Channel shortening by trapped electrons: the onset time

Model
- DRAM periphery p-channel transistor; the channel edge runs along a nitride-lined trench. Treat this edge as a one-dimensional strip.
- x = distance from the drain junction into the channel, x ≥ 0. Initial channel length Lm = 200 nm (assumed).
- The liner starts without trapped electrons and captures them at the constant rate F0 exp(−x/l) per unit area. Hence N(x,t) = F0 t exp(−x/l).
- Trapped electrons attract holes to the n-type surface. At the fixed off-state bias, the surface inverts where N ≥ Nc. An inverted region touching the p-type drain extends the drain by ΔL.
- Off-state leakage of the strip: I = A exp(−L/L0), with A constant and L = Lm − ΔL.
- Assumed parameters: F0 = 10⁹ cm⁻² s⁻¹, Nc = 2 × 10¹² cm⁻², l = 20 nm, L0 = 25 nm.

Question: by what factor does the leakage grow between t1 = 200 s and t2 = 50000 s of stress?

Attempt (WRONG)
(1) Set N = Nc: ΔL = l ln(F0 t/Nc).
(2) At t1: ΔL = −46.1 nm, so L = 246 nm.
(3) At t2: ΔL = 64.4 nm, so L = 136 nm.
(4) I(t2)/I(t1) = exp[(L(t1) − L(t2))/L0] = 82.9.
Wrong answer: growth by a factor of 82.9.

Symptom
The extension in (2) is negative: the channel is longer than before stress. Yet trapped electrons favour inversion and cannot push the drain back in this model.

Faulty line
Line (2). The density is highest at x = 0, where it is F0 t1 = 2.00 × 10¹¹ cm⁻², below Nc. No point of the channel is inverted. The root of N = Nc lies at x < 0, outside the channel.

Mended derivation
The inverted region is the set of x ≥ 0 with

F0 t exp(−x/l) ≥ Nc, or x ≤ l ln(F0 t/Nc).

It has non-zero length if and only if t exceeds

t0 = Nc/F0 = 2000 s.

Therefore

ΔL = 0 for t ≤ t0,
ΔL = l ln(t/t0) for t > t0.

The second line holds while ΔL < Lm, that is, for t < t0 exp(Lm/l).

Insert L = Lm − ΔL into the leakage, with I(0) = A exp(−Lm/L0):

I(t) = I(0) for t ≤ t0,
I(t) = I(0) exp[(l/L0) ln(t/t0)] = I(0) (t/t0)^(l/L0) for t > t0.

The exponent is l/L0 = 0.800. The power law starts at t0, not at t = 0.

Here t1 < t0 < t2, so L(t1) = Lm and

I(t2)/I(t1) = (t2/t0)^(l/L0) = 13.1.

Correct answer: growth by a factor of 13.1.

Size of the error
- Extension at t1: −46.1 nm instead of 0.
- Leakage at t1: 0.158 I(0) instead of I(0).
- Growth factor: 82.9 instead of 13.1, too large by the factor (t0/t1)^(l/L0) = 6.31.

At t2 both calculations give the same length and leakage. The whole error comes from the starting value at t1.

The mended leakage stays at I(0) until t0, whereas the wrong one lies below I(0) there; beyond t0 the two coincide. Both are plotted relative to I(0) against the stress time, with l = 20 nm, L0 = 25 nm and t0 = 2000 s held fixed.

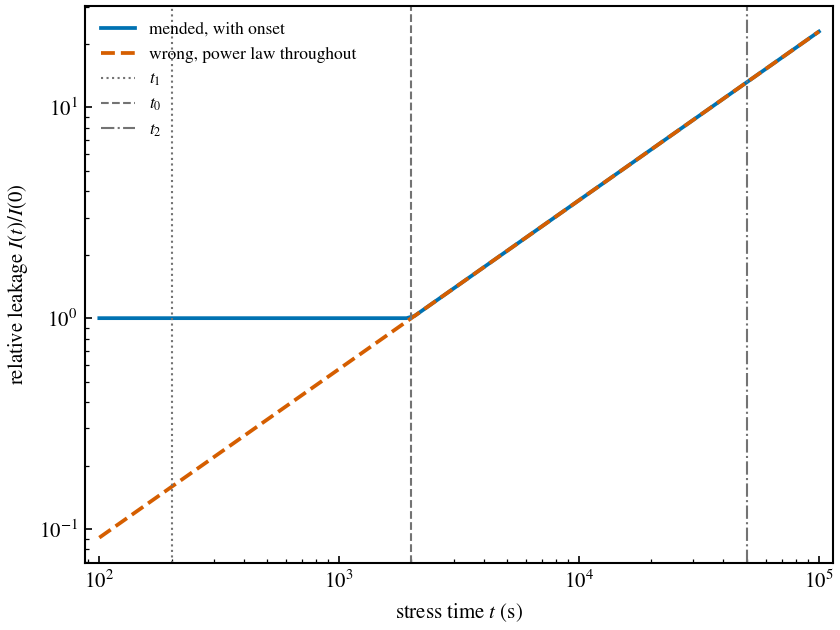

